\section{Peak electron and final temperatures of a pulse-heated magnetic film}

\subsection{Premises and conventions}

A metallic magnetic film of thickness $d$ absorbs a light pulse. Its electrons have the temperature $T_e(t)$ and its lattice has the temperature $T_l(t)$, both in kelvin. All energies and heat capacities are taken per unit volume of the film. The derivation rests on the following premises.

\begin{enumerate}
\item Both temperatures are uniform over the film, and each subsystem is in internal equilibrium at its own temperature at every time.
\item The electronic heat capacity is $\gamma_e T_e$ with a constant $\gamma_e>0$. The lattice heat capacity is a constant $C>0$.
\item The light delivers its energy to the electrons with a power density $P(t)\ge 0$, which is piecewise continuous and vanishes outside $0\le t\le\tau$.
\item Electrons pass heat to the lattice at the rate $G(T_e-T_l)$ per unit volume, with a constant $G>0$.
\item No heat leaves the film, and no energy is stored in magnetic order or in strain.
\item Before the pulse both subsystems are at the temperature $T_0>0$.
\end{enumerate}

The absorbed energy density is
\begin{equation}
U=\int_0^{\tau}P(t)\,dt=\frac{F}{d}, \qquad U>0,
\label{eq:U}
\end{equation}
where $F$ is the absorbed fluence, that is, the energy absorbed per unit film area. The reflected and transmitted parts of the pulse are not contained in $F$.

With these premises the energy balances of the two subsystems are
\begin{align}
\gamma_e T_e\,\frac{dT_e}{dt}&=P(t)-G\,(T_e-T_l), \label{eq:e}\\
C\,\frac{dT_l}{dt}&=G\,(T_e-T_l). \label{eq:l}
\end{align}

\subsection{Energy conservation}

Heating the electrons from $T_0$ to $T_e$ requires the energy density
\begin{equation}
\int_{T_0}^{T_e}\gamma_e T\,dT=\frac{\gamma_e}{2}\left(T_e^2-T_0^2\right).
\label{eq:ue}
\end{equation}
The factor $1/2$ arises because the heat capacity grows in proportion to the temperature during the heating. For the lattice, whose heat capacity is constant, the corresponding energy density is $C(T_l-T_0)$.

Adding \eqref{eq:e} and \eqref{eq:l} cancels the exchange term. Integration from $0$ to $t$ then gives
\begin{equation}
\frac{\gamma_e}{2}\left(T_e^2-T_0^2\right)+C\,(T_l-T_0)=E(t),
\qquad E(t)=\int_0^tP(s)\,ds .
\label{eq:cons}
\end{equation}
The function $E(t)$ rises from $0$ to $U$ during the pulse and equals $U$ for $t\ge\tau$. Equation \eqref{eq:cons} does not contain $G$.

\subsection{The electrons are never colder than the lattice}

Let $D=T_e-T_l$. Dividing \eqref{eq:e} by $\gamma_eT_e$ and \eqref{eq:l} by $C$, and subtracting, gives
\begin{equation}
\frac{dD}{dt}=\frac{P(t)}{\gamma_e T_e}-\kappa(t)\,D,
\qquad
\kappa(t)=G\left(\frac{1}{\gamma_e T_e(t)}+\frac1C\right).
\label{eq:D}
\end{equation}
Since $D(0)=0$, multiplication by the integrating factor $\exp\int_0^t\kappa(s)\,ds$ and integration yield
\begin{equation}
D(t)=\int_0^t\frac{P(s)}{\gamma_eT_e(s)}
\exp\left(-\int_s^t\kappa(q)\,dq\right)ds .
\label{eq:Dsol}
\end{equation}
On any time interval starting at $0$ on which $T_e$ is positive, the integrand is nonnegative, so $D\ge0$. By \eqref{eq:l} the lattice temperature then does not fall, and therefore
\begin{equation}
T_e(t)\ge T_l(t)\ge T_0 .
\label{eq:order}
\end{equation}
The electron temperature thus stays at or above $T_0$ and cannot approach zero. Equation \eqref{eq:cons} with \eqref{eq:order} also bounds both temperatures from above. The solution therefore continues to all later times, and \eqref{eq:order} holds throughout. Because $U>0$, the integral in \eqref{eq:Dsol} is positive for every $t\ge\tau$, so the electrons are strictly hotter than the lattice when the pulse ends.

\subsection{Peak electron temperature}

The lattice term in \eqref{eq:cons} is nonnegative by \eqref{eq:order}, and $E(t)\le U$. Hence at every time
\begin{equation}
T_e(t)\le T_{\mathrm{peak}},\qquad
T_{\mathrm{peak}}=\sqrt{T_0^2+\frac{2U}{\gamma_e}} .
\label{eq:peak}
\end{equation}
It remains to show that this bound is reached when the pulse becomes instantaneous, which means $\tau\to0$ at fixed $U$.

The energy density that has passed to the lattice by the end of the pulse is
\begin{equation}
Q=\int_0^{\tau}G\,(T_e-T_l)\,dt .
\label{eq:Q}
\end{equation}
From \eqref{eq:order} and \eqref{eq:peak}, $T_e-T_l\le T_{\mathrm{peak}}-T_0$, so
\begin{equation}
0\le Q\le G\tau\,(T_{\mathrm{peak}}-T_0).
\label{eq:Qgen}
\end{equation}
The right-hand side vanishes for $\tau\to0$ at fixed $U$. At the end of the pulse, \eqref{eq:cons} reads
\begin{equation}
\frac{\gamma_e}{2}\left[T_e(\tau)^2-T_0^2\right]=U-Q,
\qquad
T_e(\tau)=\sqrt{T_{\mathrm{peak}}^2-\frac{2Q}{\gamma_e}} .
\label{eq:end}
\end{equation}
Consequently $T_e(\tau)\to T_{\mathrm{peak}}$, while the lattice temperature $T_l(\tau)=T_0+Q/C$ tends to $T_0$. Instantaneous heating therefore places the whole of $U$ in the electrons and gives the peak temperature \eqref{eq:peak}.

\subsection{Bounds for a rectangular pulse of finite duration}

For a rectangular pulse, $P=U/\tau$ for $0\le t\le\tau$ and $E(t)=Ut/\tau$. Dropping the nonnegative lattice term in \eqref{eq:cons} now gives, during the pulse,
\begin{equation}
T_e(t)\le\sqrt{T_0^2+\left(T_{\mathrm{peak}}^2-T_0^2\right)\frac{t}{\tau}} .
\label{eq:rect}
\end{equation}
Since $T_l\ge T_0$, the temperature difference in \eqref{eq:Q} is at most the right-hand side of \eqref{eq:rect} minus $T_0$. With $x=t/\tau$ the required integral is
\begin{equation}
\int_0^1\sqrt{T_0^2+\left(T_{\mathrm{peak}}^2-T_0^2\right)x}\;dx
=\frac{2}{3}\,\frac{T_{\mathrm{peak}}^3-T_0^3}{T_{\mathrm{peak}}^2-T_0^2},
\label{eq:mean}
\end{equation}
which follows by taking the radicand as the new variable. The transferred energy density obeys
\begin{equation}
Q\le Q_b=G\tau\left[\frac{2}{3}\,
\frac{T_{\mathrm{peak}}^3-T_0^3}{T_{\mathrm{peak}}^2-T_0^2}-T_0\right].
\label{eq:Qb}
\end{equation}
If $Q_b<U$, insertion in \eqref{eq:end} gives the two-sided bound
\begin{equation}
T_{\mathrm{low}}\le T_e(\tau)\le T_{\mathrm{peak}},\qquad
T_{\mathrm{low}}=\sqrt{T_{\mathrm{peak}}^2-\frac{2Q_b}{\gamma_e}} .
\label{eq:low}
\end{equation}
After the pulse $P=0$, and \eqref{eq:e} with $D\ge0$ shows that $T_e$ does not rise again. The largest electron temperature of the whole process therefore occurs no later than $t=\tau$. It is at least $T_e(\tau)$ and at most $T_{\mathrm{peak}}$, so it satisfies the same two bounds.

\subsection{Common final temperature}

At a common temperature $T_f$ after the pulse, \eqref{eq:cons} becomes
\begin{equation}
\frac{\gamma_e}{2}\left(T_f^2-T_0^2\right)+C\,(T_f-T_0)=U .
\label{eq:final}
\end{equation}
The left-hand side increases strictly with $T_f$ for positive $T_f$, vanishes at $T_f=T_0$ and grows without bound. There is thus one positive solution, and it exceeds $T_0$. To find it, define the temperature
\begin{equation}
a=\frac{C}{\gamma_e}
\label{eq:a}
\end{equation}
and multiply \eqref{eq:final} by $2/\gamma_e$:
\begin{equation}
T_f^2+2aT_f=T_0^2+2aT_0+\frac{2U}{\gamma_e} .
\end{equation}
Adding $a^2$ to both sides completes the squares, and the positive root is
\begin{equation}
T_f=\sqrt{(T_0+a)^2+\frac{2U}{\gamma_e}}-a .
\label{eq:Tf}
\end{equation}
For $a\to0$ this expression reduces to $T_{\mathrm{peak}}$. At fixed $U$, $\gamma_e$ and $T_0$ its derivative with respect to $a$ is
\begin{equation}
\frac{\partial T_f}{\partial a}=\frac{T_0+a}{T_f+a}-1<0,
\end{equation}
because $T_f>T_0$. A lattice with $C>0$ thus gives $T_0<T_f<T_{\mathrm{peak}}$.

Factoring the difference of squares in \eqref{eq:final} gives an equivalent form,
\begin{equation}
T_f-T_0=\frac{U}{C+\gamma_e\,(T_f+T_0)/2} .
\label{eq:meanC}
\end{equation}
The denominator is the total heat capacity at the arithmetic mean of the initial and final temperatures. Since this mean lies between $T_0$ and $T_f$,
\begin{equation}
\frac{U}{C+\gamma_eT_f}<T_f-T_0<\frac{U}{C+\gamma_eT_0} .
\end{equation}
Differentiation of \eqref{eq:peak} and \eqref{eq:Tf} gives the response to a change of the absorbed energy density,
\begin{equation}
\frac{dT_{\mathrm{peak}}}{dU}=\frac{1}{\gamma_eT_{\mathrm{peak}}},
\qquad
\frac{dT_f}{dU}=\frac{1}{C+\gamma_eT_f} .
\label{eq:slopes}
\end{equation}
The peak responds through the electronic heat capacity at $T_{\mathrm{peak}}$, and the final temperature responds through the total heat capacity at $T_f$.

\subsection{Approach to the final temperature}

The next step shows that the film reaches $T_f$ and gives the time course. For $t\ge\tau$ define
\begin{equation}
f(T)=\frac{\gamma_e}{2}\left(T^2-T_0^2\right)+C\,(T-T_0)-U .
\end{equation}
Subtracting \eqref{eq:cons} with $E=U$ from $f(T_e)$ gives
\begin{equation}
f(T_e)=C\,(T_e-T_l).
\label{eq:fD}
\end{equation}
The function $f$ is quadratic, and one of its zeros is $T_f$. The sum of its zeros is $-2a$, so the other zero is $-S$ with
\begin{equation}
S=T_f+2a,\qquad
f(T)=\frac{\gamma_e}{2}\,(T-T_f)(T+S).
\label{eq:factor}
\end{equation}
At the end of the pulse $T_e>T_l$, so $f(T_e)>0$ and $T_e(\tau)>T_f$. With \eqref{eq:fD} and \eqref{eq:factor}, the electron balance \eqref{eq:e} becomes an equation for $T_e$ alone,
\begin{equation}
\frac{dT_e}{dt}=-\frac{G}{2C}\,\frac{(T_e-T_f)(T_e+S)}{T_e} .
\label{eq:auto}
\end{equation}
The time needed to cool from $T_1$ to $T_2$, with $T_1>T_2>T_f$, is therefore
\begin{equation}
\Theta(T_1,T_2)=\frac{2C}{G}\int_{T_2}^{T_1}\frac{T\,dT}{(T-T_f)(T+S)} .
\label{eq:Theta}
\end{equation}
The partial fractions are
\begin{equation}
\frac{T}{(T-T_f)(T+S)}=\frac{1}{T_f+S}
\left[\frac{T_f}{T-T_f}+\frac{S}{T+S}\right],
\end{equation}
and $T_f+S=2(T_f+a)$. Integration gives
\begin{equation}
\Theta(T_1,T_2)=\frac{C}{G\,(T_f+a)}
\left[T_f\ln\frac{T_1-T_f}{T_2-T_f}+S\ln\frac{T_1+S}{T_2+S}\right].
\label{eq:time}
\end{equation}

This time is finite for every $T_2>T_f$ and grows without bound as $T_2\to T_f$. The electron temperature therefore falls below every such $T_2$ and tends to $T_f$. By \eqref{eq:fD} the difference $T_e-T_l=f(T_e)/C$ tends to zero, so the lattice tends to the same temperature. Because $T_l$ does not fall, it approaches $T_f$ from below and does not exceed it.

Solving \eqref{eq:time} for the first logarithm, with $t'$ the time elapsed since the temperature was $T_1$, gives
\begin{equation}
T_e-T_f=(T_1-T_f)\left(\frac{T_1+S}{T_e+S}\right)^{S/T_f}e^{-t'/\tau_f},
\qquad
\frac{1}{\tau_f}=G\left(\frac{1}{\gamma_eT_f}+\frac1C\right).
\label{eq:late}
\end{equation}
The factor in front of the exponential tends to a constant as $T_e\to T_f$. The late relaxation is thus exponential with the time constant $\tau_f$. The coupling $G$ sets the times in \eqref{eq:time} and \eqref{eq:late} but does not enter $T_f$.

\subsection{Fluence window for a transient crossing}

Let $T_C>T_0$ be a reference temperature, here the Curie temperature assigned to the film. The magnetization is not a variable of the model, so a crossing of $T_C$ is a statement about temperatures. By \eqref{eq:peak}, instantaneous heating brings the electrons to $T_C$ at the absorbed fluence
\begin{equation}
F_1=\frac{\gamma_e d}{2}\left(T_C^2-T_0^2\right),
\label{eq:F1}
\end{equation}
and by \eqref{eq:final} the common final temperature equals $T_C$ at
\begin{equation}
F_2=F_1+C\,d\,(T_C-T_0).
\label{eq:F2}
\end{equation}
Both temperatures increase with $U$ according to \eqref{eq:slopes}. For $F_1<F<F_2$ the electrons therefore start above $T_C$ and the film settles below it. The width $F_2-F_1$ of this window is the energy per unit area that heats the lattice from $T_0$ to $T_C$.

\subsection{Numerical illustration}

Consider a model nickel film of thickness 10 nm at $T_0=$ 300 K. It absorbs a fluence of 10 J\,m$^{-2}$ from a rectangular pulse of 50 fs duration. The heat capacities and the coupling are assumed parameters of the model: $\gamma_e=$ 1000 J\,m$^{-3}$\,K$^{-2}$, $C=$ 4 J\,cm$^{-3}$\,K$^{-1}$ and $G=$ 1 J\,cm$^{-3}$\,K$^{-1}$\,ps$^{-1}$. The reference temperature is the Curie temperature of fcc nickel, $T_C=$ 627.5 K (compiled value, Pajda 2001). The temperatures and times below are results for this model film.

From \eqref{eq:U} the absorbed energy density is $U=$ 1 kJ\,cm$^{-3}$. Equation \eqref{eq:peak} then gives
\begin{equation}
T_{\mathrm{peak}}=1446\ \mathrm{K}.
\end{equation}
With $a=$ 4000 K, equation \eqref{eq:Tf} gives
\begin{equation}
T_f=527\ \mathrm{K}.
\end{equation}
In the final state the lattice holds 90.6 per cent of the absorbed energy, and the electrons hold the rest.

The finite pulse duration enters through \eqref{eq:Qb}. At most $Q_b/U=$ 3.49 per cent of the absorbed energy reaches the lattice during the pulse, which warms the lattice by at most 8.73 K. By \eqref{eq:low} the largest electron temperature lies between $T_{\mathrm{low}}=$ 1421 K and $T_{\mathrm{peak}}$. The final temperature is unaffected by the duration, since \eqref{eq:final} contains $U$ alone as a property of the pulse.

The fluence window follows from \eqref{eq:F1} and \eqref{eq:F2} as $F_1=$ 1.52 J\,m$^{-2}$ and $F_2=$ 14.6 J\,m$^{-2}$. The chosen fluence lies inside it. Moreover $T_{\mathrm{low}}>T_C>T_f$, so the electrons are above $T_C$ at the end of the finite pulse as well, and they later cool below it. The integrand in \eqref{eq:Theta} is positive, so $\Theta(T_1,T_C)$ increases with $T_1$. The crossing of $T_C$ thus occurs between $\Theta(T_{\mathrm{low}},T_C)=$ 1.64 ps and $\Theta(T_{\mathrm{peak}},T_C)=$ 1.67 ps after the end of the pulse. At the crossing, \eqref{eq:cons} gives a lattice temperature of 512 K. The remaining approach to $T_f$ has the late time constant $\tau_f=$ 0.465 ps from \eqref{eq:late}.

The curve of $T_{\mathrm{peak}}$ crosses $T_C$ at a much lower absorbed fluence than the curve of $T_f$, and the two crossings at $F_1$ and $F_2$ enclose the window of transient crossing. Both temperatures are plotted against $F$ from \eqref{eq:peak} and \eqref{eq:Tf}, with $d=$ 10 nm, $T_0=$ 300 K, $\gamma_e=$ 1000 J\,m$^{-3}$\,K$^{-2}$ and $C=$ 4 J\,cm$^{-3}$\,K$^{-1}$ held fixed.

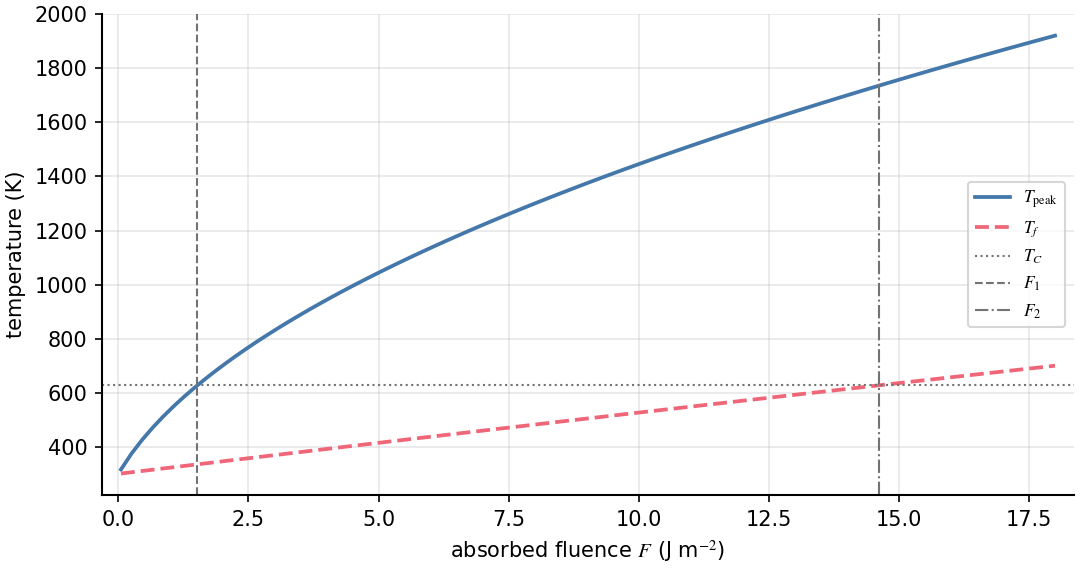

